## Problem

A half-selected SRAM cell has its word line raised for a time $T$ while both bit lines stay at $V_{DD}$. At the critical width $T_c$ the pulse leaves the cell on the boundary between keeping and losing its bit. Derive the first-order shift of $T_c$ under a small parameter change, and apply the result to a change in pull-down strength.

## Premises and conventions

The state $v=(v_1,v_2)$ holds the two node voltages. A parameter $\lambda$ has the nominal value 0. The flow is

$$\dot v=f^{\rm off}(v,\lambda)\ \ (t<0,\ t>T),\qquad \dot v=f^{\rm on}(v,\lambda)\ \ (0<t<T).$$

Switching is instantaneous and $v$ is continuous. $J$ is the matrix $\partial f_i/\partial v_j$ of the flow in force, taken along the nominal critical trajectory. The explicit parameter derivative at fixed $v$ is $g=\partial f/\partial\lambda$, so that $df=g\,d\lambda$.

1. Before the pulse the cell rests at a hold equilibrium $v^0(\lambda)$. All eigenvalues of $J_0=J(v^0)$ have negative real parts.
2. The hold flow has a saddle $v^s(\lambda)$ with eigenvalues $-\rho<0<\sigma$. Its stable manifold $W(\lambda)$ is the hold separatrix.
3. At $\lambda=0$ a pulse of width $T_c$ ends on $W$, and $f^{\rm on}$ is not tangent to $W$ there.
4. $f^{\rm off}$ is twice continuously differentiable near $v^0$ and near the hold leg from $v(T_c)$ to the saddle, saddle included. $f^{\rm on}$ is continuous and piecewise equally smooth. The trajectory crosses the surfaces between its pieces transversally, a finite number of times.

## Solution

### Step 1. The critical width is differentiable

Let $X(t,\lambda)$ be the pulse trajectory starting from $v^0(\lambda)$. By the stable manifold theorem with parameters, carried back along the hold flow, $W(\lambda)$ near $v(T_c)$ is a level set $S(v,\lambda)=0$ with $S$ continuously differentiable and $\nabla S\ne0$. The critical condition is

$$S\big(X(T,\lambda),\lambda\big)=0 .$$

Its derivative with respect to $T$ is $\nabla S\cdot f^{\rm on}$, which premise 3 makes nonzero. The implicit function theorem gives a differentiable $T_c(\lambda)$.

### Step 2. Variation during the pulse

Put $\eta(t)=\partial X/\partial\lambda$ at fixed $t$. Differentiating the flow equation gives

$$\dot\eta=J\eta+g^{\rm on},\qquad \eta(0)=\frac{dv^0}{d\lambda}.$$

At a surface between two smooth pieces, reached at time $t_*(\lambda)$, the two parts of the trajectory meet. Differentiating that equality gives

$$\eta^-+f^-\frac{dt_*}{d\lambda}=\eta^++f^+\frac{dt_*}{d\lambda}.$$

Since $f^-=f^+$ on the surface, $\eta$ is continuous there.

### Step 3. Variation during the hold leg

Measure time on the hold leg from the end of the pulse, $z=t-T_c(\lambda)$, and call the state $H(z,\lambda)$. The critical trajectory has $H(0,\lambda)=X(T_c(\lambda),\lambda)$. For $\zeta=\partial H/\partial\lambda$ at fixed $z$,

$$\frac{d\zeta}{dz}=J\zeta+g^{\rm off},\qquad \zeta(0)=\eta(T_c)+f^{\rm on}(v(T_c))\,\frac{dT_c}{d\lambda}. \tag{1}$$

The function $\zeta$ stays bounded. Near the saddle, with $e_s,e_u$ the stable and unstable eigenvectors at $\lambda=0$, the separatrix is a graph

$$v=v^s(\lambda)+\alpha e_s+\varphi(\alpha,\lambda)e_u .$$

On it $\alpha$ obeys a scalar equation $\dot\alpha=A(\alpha,\lambda)$ with $\partial A/\partial\alpha=-\rho$ at the saddle. Hence $\partial\alpha/\partial\lambda$ obeys a linear equation whose coefficient is eventually negative and bounded away from zero, and whose source $\partial A/\partial\lambda$ is bounded. So $\partial\alpha/\partial\lambda$ is bounded, and with it $\zeta$.

### Step 4. The adjoint vector

Define $p(t)$ along the whole nominal trajectory by

$$\dot p=-J^{T}p,\qquad p(T_c)\ \text{normal to } W \text{ at } v(T_c),$$

with $p$ continuous at $t=0$, at $t=T_c$ and at the surfaces of premise 4. For a tangent vector $\xi$ of $W$ carried by the hold flow, $\dot\xi=J\xi$, so

$$\frac{d}{dt}(p\cdot\xi)=-(J^Tp)\cdot\xi+p\cdot J\xi=0 .$$

Thus $p$ remains normal to $W$ throughout the hold leg.

It also decays. Write $p=\mu n$ with $|n|=1$. Since $n\cdot\dot n=0$, projecting the adjoint equation on $n$ gives $\dot\mu=-\mu\,n\cdot Jn$. As the trajectory approaches the saddle, $n$ tends to the unit normal $\hat\ell$ of the stable eigenvector. This normal is the left unstable eigenvector, $J^T\hat\ell=\sigma\hat\ell$, so $n\cdot Jn\to\sigma>0$. Therefore $p\to0$ exponentially.

### Step 5. Integrate both legs

For any solution of $\dot\zeta=J\zeta+g$ the terms with $J$ cancel and $d(p\cdot\zeta)/dt=p\cdot g$. On the hold leg $p\to0$ while $\zeta$ is bounded, so

$$-p(T_c)\cdot\zeta(0)=\int_{T_c}^{\infty}p\cdot g^{\rm off}\,dt. \tag{2}$$

On the pulse leg

$$p(T_c)\cdot\eta(T_c)=p(0)\cdot\frac{dv^0}{d\lambda}+\int_0^{T_c}p\cdot g^{\rm on}\,dt. \tag{3}$$

### Step 6. The shift of the initial state

Differentiating $f^{\rm off}(v^0(\lambda),\lambda)=0$ gives $dv^0/d\lambda=-J_0^{-1}g^{\rm off}(v^0)$. For $t<0$ the state rests at $v^0$ and $p(t)=e^{-J_0^Tt}p(0)$. Premise 1 makes the following integral converge:

$$\int_{-\infty}^0p\cdot g^{\rm off}\,dt=p(0)\cdot\int_0^\infty e^{J_0z}dz\;g^{\rm off}(v^0)=-p(0)\cdot J_0^{-1}g^{\rm off}(v^0)=p(0)\cdot\frac{dv^0}{d\lambda}. \tag{4}$$

The initial-state term is the part of the adjoint integral that precedes the pulse.

### Step 7. Result

Insert $\zeta(0)$ from (1) into (2), then use (3) and (4):

$$\boxed{\,dT_c=-\frac{\displaystyle\int_{-\infty}^{\infty}p\cdot df\,dt}{p(T_c)\cdot f^{\rm on}(v(T_c))}\,}$$

The integral runs along the critical trajectory from the initial hold state to the saddle, with $df$ taken from the flow in force at each time. Rescaling $p$ changes numerator and denominator by the same factor, so the length and sign of the normal are free.

## Numerical illustration: pull-down strength

### Model

Each node has capacitance $C$ and a load conductance $G$ to $V_{DD}$. During the pulse an access conductance $rG$ to the bit line is added. Voltages are in units of $V_{DD}$ and time is $s=t/\tau$ with $\tau=C/G$. The pull-down currents, in units of $GV_{DD}$, are proportional to

$$\psi(v)=\begin{cases}0,&v<v_T\\ v-v_T,&v_T\le v\le v_S\\ v_S-v_T,&v>v_S.\end{cases}$$

With $k=1$ in hold and $k=\kappa=1+r$ during the pulse,

$$v_1'=k(1-v_1)-(1+\lambda)\beta_1\psi(v_2),\qquad v_2'=k(1-v_2)-\beta_2\psi(v_1).$$

Node 1 stores the zero, and $\lambda$ is the relative change of its pull-down strength. All parameters are assumed: $v_T=$ 0.3, $v_S=$ 0.77, $\beta_1=$ 2, $\beta_2=$ 3, $r=$ 1, $\tau=$ 40 ps. The results belong to this model cell.

### Critical trajectory at $\lambda=0$

Let $i_S=\beta_1(v_S-v_T)$. The hold state is $v^0=(1-i_S,\,1)$, with $1-i_S<v_T$.

**Segment A.** Node 2 stays at 1. Node 1 rises exponentially towards $1-i_S/\kappa$. With $D=1-i_S/\kappa-v_T>0$ it reaches $v_T$ at

$$s_A=\frac1\kappa\ln\frac{i_S\,r/\kappa}{D}.$$

**Segment B.** For a time $x$ after $s_A$,

$$v_1-v_T=D(1-e^{-\kappa x}),\qquad 1-v_2=\beta_2D\left[\frac{1-e^{-\kappa x}}{\kappa}-x\,e^{-\kappa x}\right].$$

The bracket has derivative $\kappa xe^{-\kappa x}>0$, so $v_2$ falls. It reaches $v_S$ at a unique $x=L$, which is 1.14 here.

**Segment C.** Both pull-downs are now in their linear range. At entry $v_1'>0$ and $v_2'<0$. The derivatives obey $(v')'=Jv'$ with negative off-diagonal elements, which preserves these signs, so $v_1$ keeps rising and $v_2$ keeps falling.

Setting the hold flow to zero in this range gives the saddle

$$v_1^s-v_T=w_1=\frac{(\beta_1-1)(1-v_T)}{\beta_1\beta_2-1},\qquad v_2^s-v_T=w_2=\frac{(\beta_2-1)(1-v_T)}{\beta_1\beta_2-1}.$$

With $\gamma=\sqrt{\beta_1\beta_2}$, the hold matrix has eigenvalues $-1\pm\gamma$, and its left unstable eigenvector is $\ell=(\sqrt{\beta_2},-\sqrt{\beta_1})$. The separatrix in this range is $u=\ell\cdot(v-v^s)=0$. During the pulse

$$u'=au+q,\qquad a=\gamma-\kappa,\qquad q=\frac{r\gamma(1-v_T)(\sqrt{\beta_2}-\sqrt{\beta_1})}{\gamma-1}.$$

From the entry value $u_B<0$, the condition $u=0$ is met after

$$\Delta=\frac1a\ln\frac{q}{q+au_B},\qquad T_c=\tau(s_A+L+\Delta).$$

This gives $T_c=$ 78.1 ps. After the pulse the state runs along the straight stable direction to the saddle, inside the linear range.

### Adjoint and integral

Choose $p(T_c)=\ell$. Since $u=0$ at $T_c$, the denominator in scaled time is $\ell\cdot f^{\rm on}=q$. The strength enters $f_1$ alone, with $g_1=-\beta_1\psi(v_2)$, so

$$\frac{dT_c}{d\lambda}=\frac{\tau}{q}\int_{-\infty}^{\infty}p_1\,\beta_1\psi(v_2)\,ds .$$

Solving $p'=-J^Tp$ from $T_c$, forwards on the hold leg and backwards on the other parts, gives:

- Hold leg, time $z$ after the pulse: $p_1=\sqrt{\beta_2}\,e^{-(\gamma-1)z}$.
- Segment C, time $z$ before the end of the pulse: $p_1=\sqrt{\beta_2}\,e^{az}$.
- Segment B, time $z$ before its end: $p_1=\sqrt{\beta_2}\,e^{a\Delta}(1+\gamma z)e^{-\kappa z}$.
- Segment A, time $z$ before its end: $p_1=p_A e^{-\kappa z}$ with $p_A=\sqrt{\beta_2}\,e^{a\Delta}(1+\gamma L)e^{-\kappa L}$.
- Before the pulse: $p_1=p_Ae^{-\kappa s_A}e^{s}$ with $s<0$.

In the last three segments $\beta_1\psi(v_2)=i_S$, and the integrals are elementary:

$$I_0=i_Sp_Ae^{-\kappa s_A},\qquad I_A=i_Sp_A\frac{1-e^{-\kappa s_A}}{\kappa},$$

$$I_B=i_S\sqrt{\beta_2}\,e^{a\Delta}\left[\frac{1-e^{-\kappa L}}{\kappa}+\gamma\,\frac{1-(1+\kappa L)e^{-\kappa L}}{\kappa^2}\right].$$

In segment C the combination $y=\sqrt{\beta_2}(v_1-v_1^s)+\sqrt{\beta_1}(v_2-v_2^s)$ relaxes at the rate $\gamma+\kappa$ from its entry value $y_B$ to

$$y_\infty=\frac{r\gamma(\sqrt{\beta_1}\,w_2+\sqrt{\beta_2}\,w_1)}{\gamma+\kappa}.$$

With $x$ now the time since entry into C, $v_2-v_2^s=(y-u)/(2\sqrt{\beta_1})$ and

$$I_C=\beta_1\sqrt{\beta_2}\int_0^\Delta e^{a(\Delta-x)}\left[w_2+\frac{y(x)-u(x)}{2\sqrt{\beta_1}}\right]dx .$$

On the hold leg $v_2-v_2^s$ decays at the rate $1+\gamma$ from its value $X_2$ at $T_c$, so

$$I_H=\beta_1\sqrt{\beta_2}\left[\frac{w_2}{\gamma-1}+\frac{X_2}{2\gamma}\right].$$

### Numbers

For a relative strengthening $\lambda=$ 0.01, the contributions $\tau\lambda I/q$ are:

| Part of the trajectory | Contribution to $dT_c$ (ps) |
|---|---|
| Before the pulse, $I_0$ | 0.400 |
| Segment A, $I_A$ | 0.209 |
| Segment B, $I_B$ | 1.82 |
| Segment C, $I_C$ | 0.806 |
| Hold leg, $I_H$ | 0.807 |
| **Sum** | **4.04** |

Each contribution is positive: a stronger pull-down on the node storing the zero lengthens the critical width. Solving the critical condition again with $\beta_1$ replaced by $(1+\lambda)\beta_1$ gives a finite shift of 4.18 ps. Its difference from the adjoint value is the part beyond first order in $\lambda$.

The plot below compares the two shifts as functions of $\lambda$, with $v_T=$ 0.3, $v_S=$ 0.77, $\beta_1=$ 2, $\beta_2=$ 3, $r=$ 1 and $\tau=$ 40 ps held fixed. The adjoint result is the tangent to the full curve at $\lambda=0$. The full curve bends upwards away from it, so the first-order result underestimates the lengthening for a stronger pull-down and overestimates the shortening for a weaker one.

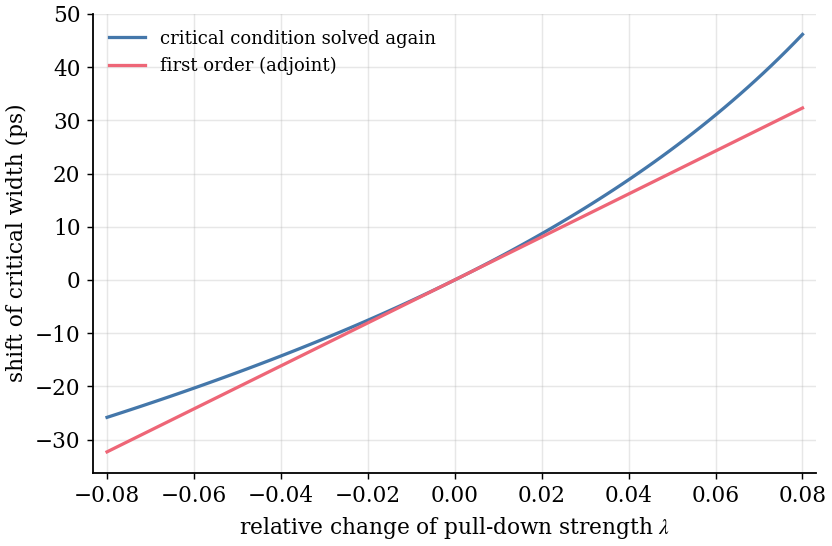

**Answer:** $dT_c=$ 4.04 ps on a nominal critical width of 78.1 ps.